# Where does the erf in Persson's contact fraction come from, and what does it give for copper pads?

**Question.** I press two elastic copper pads together at a nominal pressure of 20 MPa, with no adhesion. Persson's theory gives the fraction of the nominal area in contact as
$$f=\operatorname{erf}\!\left(\frac{\sqrt2\,p_0}{E^*g}\right),$$
where $g$ is an rms slope. Why an error function? Which modulus and which slope go in, and what fraction do I get for my pads?

---

**Answer.** The error function is what remains of a diffusing pressure distribution after an absorbing boundary at zero pressure has removed part of it. The seven problems below build this up, and the last one treats your pads.

**Conventions and premises**

- Pressure $p$ is positive in compression. The nominal pressure $p_0$ is load divided by nominal area.
- Each body is an isotropic, linearly elastic half-space with Young's modulus $E_i$ and Poisson ratio $\nu_i$. Slopes are small, and there is no friction or adhesion.
- The combined modulus is defined by $1/E^*=(1-\nu_1^2)/E_1+(1-\nu_2^2)/E_2$.
- Heights $h_1$ and $h_2$ are measured outward from the mean plane of each body, at the same lateral position. The combined height is $h=h_1+h_2$.
- The rms slope uses the full gradient: $g^2=\langle|\nabla h|^2\rangle$, with both lateral components.

## Problem 1: What pressure flattens one ripple?

A pressure $p_q\cos(\mathbf q\cdot\mathbf r)$ acts between the two bodies. Find the sum $w$ of their inward surface displacements.

**Solution.** For one half-space, Boussinesq's solution for a normal load gives
$$w_i(\mathbf r)=\frac{1-\nu_i^2}{\pi E_i}\int\frac{p(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r'.$$

Put $\mathbf r'=\mathbf r+\boldsymbol\rho$ and expand the cosine of the sum. The part odd in $\boldsymbol\rho$ integrates to zero, which leaves $\cos(\mathbf q\cdot\mathbf r)$ times
$$\int\frac{\cos(\mathbf q\cdot\boldsymbol\rho)}{\rho}\,d^2\rho=2\pi\int_0^\infty J_0(q\rho)\,d\rho .$$

The angular integral has produced $2\pi J_0(q\rho)$, and the area element $\rho\,d\rho$ has cancelled the $1/\rho$. With a convergence factor,
$$\int_0^\infty J_0(q\rho)\,e^{-\eta\rho}\,d\rho=\frac{1}{\sqrt{q^2+\eta^2}}\;\longrightarrow\;\frac1q\qquad(\eta\to0^+).$$

Hence $w_i=\dfrac{2(1-\nu_i^2)}{E_iq}\,p_q\cos(\mathbf q\cdot\mathbf r)$. Both bodies carry the same pressure, so the displacements add to
$$w=\frac{2}{E^*q}\,p_q\cos(\mathbf q\cdot\mathbf r).$$

To produce a displacement of amplitude $a$, the pressure amplitude must therefore be $p_q=\tfrac12E^*q\,a$.

## Problem 2: How much does the pressure vary in full contact?

The combined height is $h=\sum_n a_n\cos(\mathbf q_n\cdot\mathbf r+\varphi_n)$, with nonzero wavevectors of which no two are equal or opposite. The surfaces are held in contact everywhere, with tension permitted for now. Find the variance $V$ of the pressure.

**Solution.** If the mean planes are a distance $d$ apart before deformation, the gap is $d-h+w$. Setting it to zero requires $w=h-d$, so the varying part of $w$ equals $h$. Problem 1 then gives
$$p=p_0+\sum_n\frac{E^*q_na_n}{2}\cos(\mathbf q_n\cdot\mathbf r+\varphi_n).$$

Cross terms average to zero and each squared cosine averages to $1/2$:
$$V=\langle(p-p_0)^2\rangle=\frac{E^{*2}}{4}\sum_n\frac{q_n^2a_n^2}{2}.$$

The same averaging applied to the gradient gives $\langle|\nabla h|^2\rangle=\sum_nq_n^2a_n^2/2$. Therefore
$$\boxed{V=\tfrac14E^{*2}g^2}$$

The factor $q$ from elasticity is the same factor that turns a height into a slope. That is why the slope enters and the rms height does not.

Two consequences settle which slope to use:

- If the two surfaces are uncorrelated, $\langle\nabla h_1\cdot\nabla h_2\rangle=0$ and $g^2=g_1^2+g_2^2$.
- If the roughness is isotropic, the slope along a single line has $g_x^2=g^2/2$. A line-profile slope must be multiplied by $\sqrt2$ before it is used as $g$.

## Problem 3: Why does the pressure distribution diffuse?

Now let the roughness be Gaussian, with independent contributions from different wavevector bands. Add the bands one after another, from long to short wavelengths, so that $V$ grows from zero to its final value. Find the equation for the distribution $P(p,V)$ in full contact.

**Solution.** With no roughness the pressure is uniform, so $P(p,0)=\delta(p-p_0)$.

A thin new band adds a pressure $s$ that is independent of the pressure already present. It is Gaussian with mean zero and variance $dV$. Averaging over $s$,
$$P(p,V+dV)=\langle P(p-s,V)\rangle=P+\frac{dV}{2}\frac{\partial^2P}{\partial p^2}+O(dV^2).$$

The first-order and third-order terms vanish because odd moments of $s$ are zero. The fourth moment is $3\,dV^2$, which is of second order in $dV$. So
$$\frac{\partial P}{\partial V}=\frac12\frac{\partial^2P}{\partial p^2}.$$

This is a diffusion equation in which $V$ plays the part of time. Its solution on the whole pressure axis is
$$G(p-p_0),\qquad G(x)=\frac{e^{-\frac12x^2/V}}{\sqrt{2\pi V}}.$$

## Problem 4: What happens at zero pressure?

Without adhesion, tension is forbidden. Show that cutting off the negative part of $G(p-p_0)$ violates force balance. Then find the boundary condition that respects it, and solve for $P$.

**Solution.** The complete Gaussian has mean $p_0$. Keeping its positive part alone gives a load per nominal area of
$$\int_0^\infty p\,G(p-p_0)\,dp=p_0+\int_{-\infty}^0|p|\,G(p-p_0)\,dp>p_0 .$$
The truncated distribution carries more load than was applied, so it is rejected.

Persson's premise is that the diffusion equation of Problem 3, with the full-contact variance, also governs the area still in contact, where $p>0$. Let $P$ describe this contact area, so that
$$f=\int_0^\infty P\,dp,\qquad p_0=\int_0^\infty p\,P\,dp.$$
The remaining fraction $1-f$ carries no pressure.

The load must stay at $p_0$ as roughness is added. Differentiate it, insert the diffusion equation and integrate by parts:
$$0=\frac{d}{dV}\int_0^\infty pP\,dp=\frac12\Big[p\,\frac{\partial P}{\partial p}-P\Big]_0^\infty=\frac12P(0,V).$$

Here $P$ decays at large $p$ and has a finite slope at $p=0$. Force balance thus demands the absorbing condition
$$P(0,V)=0 .$$

The contact fraction changes at the rate
$$\frac{df}{dV}=-\frac12\left.\frac{\partial P}{\partial p}\right|_{p=0}\le0,$$
because $P\ge0$ starts from zero at the boundary. Area that reaches zero pressure leaves the contact.

To solve the problem, extend $P$ to negative $p$ as an odd function. The starting distribution becomes $\delta(p-p_0)-\delta(p+p_0)$. Diffusion keeps it odd, so it stays zero at $p=0$. Each delta function spreads into a Gaussian:
$$\boxed{P(p,V)=G(p-p_0)-G(p+p_0),\qquad p>0}$$

## Problem 5: What fraction is in contact?

Integrate the distribution of Problem 4 and insert the variance of Problem 2.

**Solution.** Shift the variable in each term:
$$f=\int_{-p_0}^{\infty}G(x)\,dx-\int_{p_0}^{\infty}G(x)\,dx=\int_{-p_0}^{p_0}G(x)\,dx=\operatorname{erf}\!\left(\frac{p_0}{\sqrt2\,\sqrt V}\right).$$

From $V=E^{*2}g^2/4$ it follows that $\sqrt2\,\sqrt V=E^*g/\sqrt2$, and so
$$\boxed{f=\operatorname{erf}\!\left(\frac{\sqrt2\,p_0}{E^*g}\right)}$$

For a line-profile slope $g_x$ of isotropic roughness, $g=\sqrt2\,g_x$ turns this into $f=\operatorname{erf}[p_0/(E^*g_x)]$.

## Problem 6: What is the low-pressure law, and how far off is it?

Find the leading term for small $p_0$, a bound on its error, and the mean pressure inside the contact.

**Solution.** Write $x=\sqrt2\,p_0/(E^*g)$. In
$$\operatorname{erf}(x)=\frac{2}{\sqrt\pi}\int_0^xe^{-t^2}dt$$
use $1-t^2\le e^{-t^2}\le1$. Integration gives
$$f_{\rm lin}\left(1-\frac{x^2}{3}\right)\le f\le f_{\rm lin},\qquad f_{\rm lin}=\frac{2x}{\sqrt\pi}=\sqrt{\frac8\pi}\,\frac{p_0}{E^*g}.$$

The linear law therefore overestimates the contact, by at most the fraction $x^2/3$ of $f_{\rm lin}$. Its condition is $p_0\ll E^*g$.

The mean pressure inside the contact is $p_0/f$. Since $f\le f_{\rm lin}$,
$$\frac{p_0}{f}\ge\frac{p_0}{f_{\rm lin}}=\sqrt{\frac\pi8}\,E^*g,$$
and the two sides approach each other as $p_0\to0$. In that limit, extra load creates extra contact area in proportion, and the mean contact pressure stays fixed.

## Problem 7: What does this give for copper pads?

Two copper pads meet at 20 MPa. Model each as an elastic half-space made of randomly oriented cubic grains, with the Hill mean as its isotropic shear modulus. Find $E^*$, then the contact fraction for three roughnesses, and the slope at which a fraction of 0.5 touches.

**Solution.**

**Step 1: shear modulus.** The compiled room-temperature values listed by Blaschke are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa.

For shear along a unit vector $\mathbf a$ in the plane with normal $\mathbf b\perp\mathbf a$, the stiffness of a cubic crystal is
$$C_{44}+(C_{11}-C_{12}-2C_{44})\sum_ia_i^2b_i^2 .$$

At fixed $\mathbf a$, the average of $b_i^2$ over directions normal to $\mathbf a$ is $(1-a_i^2)/2$. With $\langle a_i^2\rangle=1/3$ and $\langle a_i^4\rangle=1/5$, the sum averages to
$$3\cdot\tfrac12\left(\tfrac13-\tfrac15\right)=\tfrac15 .$$

This gives the Voigt modulus, for equal strain in all grains. The same average of the shear compliance gives the Reuss modulus, for equal stress:
$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \frac1{G_R}=\frac{4}{5(C_{11}-C_{12})}+\frac{3}{5C_{44}}.$$

The values are $G_V$ = 54.8 GPa and $G_R$ = 40.1 GPa. Their Hill mean is $G$ = 47.5 GPa.

**Step 2: contact modulus.** The bulk modulus is $\kappa=(C_{11}+2C_{12})/3$ = 137 GPa. Insert $E=9\kappa G/(3\kappa+G)$ and $\nu=\tfrac12-E/(6\kappa)$:
$$\frac{E}{1-\nu^2}=\frac{4G(3\kappa+G)}{3\kappa+4G}.$$

This equals 145 GPa for one pad. Two equal pads in series have half of it, so $E^*$ = 72.5 GPa.

**Step 3: contact fraction.** The slope of your pads is not given, so the model takes assumed rms slopes $s$ of 0.0005, 0.001 and 0.005. Each is a full-gradient slope and the same for both pads. The surfaces are uncorrelated, so $g=\sqrt2\,s$ and
$$f=\operatorname{erf}\!\left(\frac{p_0}{E^*s}\right).$$

| Slope $s$ of each pad | $E^*g$ (MPa) | $f$ | $f_{\rm lin}$ | Mean contact pressure $p_0/f$ (MPa) |
|---|---|---|---|---|
| 0.0005 | 51.2 | 0.565 | 0.623 | 35.4 |
| 0.001 | 102 | 0.304 | 0.311 | 65.8 |
| 0.005 | 512 | 0.0622 | 0.0623 | 321 |

For the middle case, the contact fraction at 20 MPa is **0.304**.

The elastic premise applies to the local pressures, and the last column gives their mean. A rougher pair touches on less area and presses harder there.

**Step 4: effect of the modulus average.** For the middle slope, replacing the Hill mean by $G_V$ gives $f$ = 0.273, and replacing it by $G_R$ gives $f$ = 0.345. The stiffer average gives the smaller contact.

**Step 5: slope for a chosen fraction.** Let $y$ solve $\operatorname{erf}(y)$ = 0.5, which gives $y$ = 0.477. Then
$$s=\frac{p_0}{E^*y},$$
which is 5.79 × 10⁻⁴ for each pad. At the same nominal pressure, a smaller slope gives a larger contact fraction.

The full contact fraction $f$ is compared with the linear law $f_{\rm lin}$ as the slope $s$ of both pads varies, with $p_0$ = 20 MPa and $E^*$ = 72.5 GPa held fixed. The two curves merge for rough pads; for smooth pads $f$ levels off towards 1, while the linear law rises beyond full contact. The vertical line marks the slope at which a fraction of 0.5 touches.

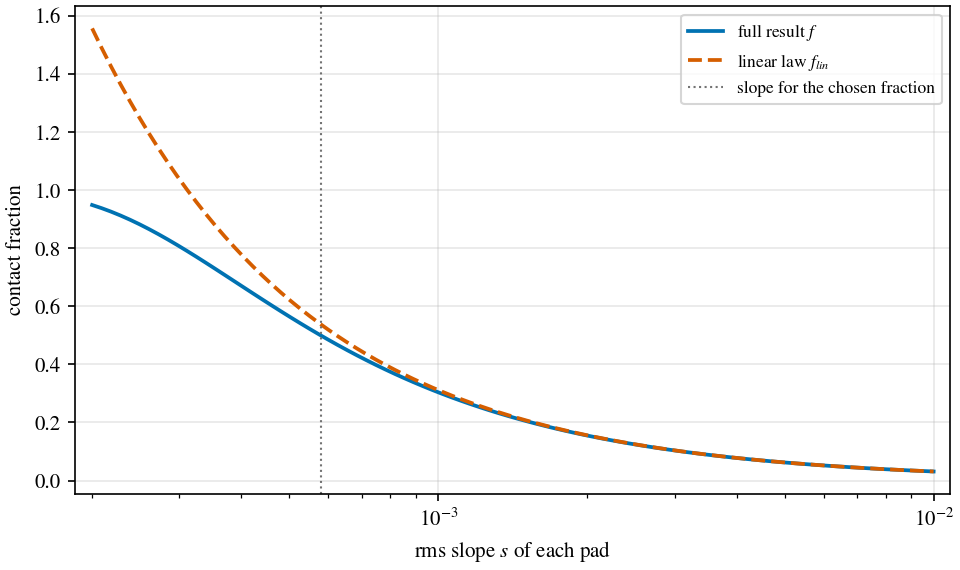

These fractions belong to the model with its assumed slopes. To use the result for your own pads, take the full-gradient rms slope of each one, form $g=\sqrt{g_1^2+g_2^2}$, and evaluate $\operatorname{erf}[\sqrt2\,p_0/(E^*g)]$ with the $E^*$ above.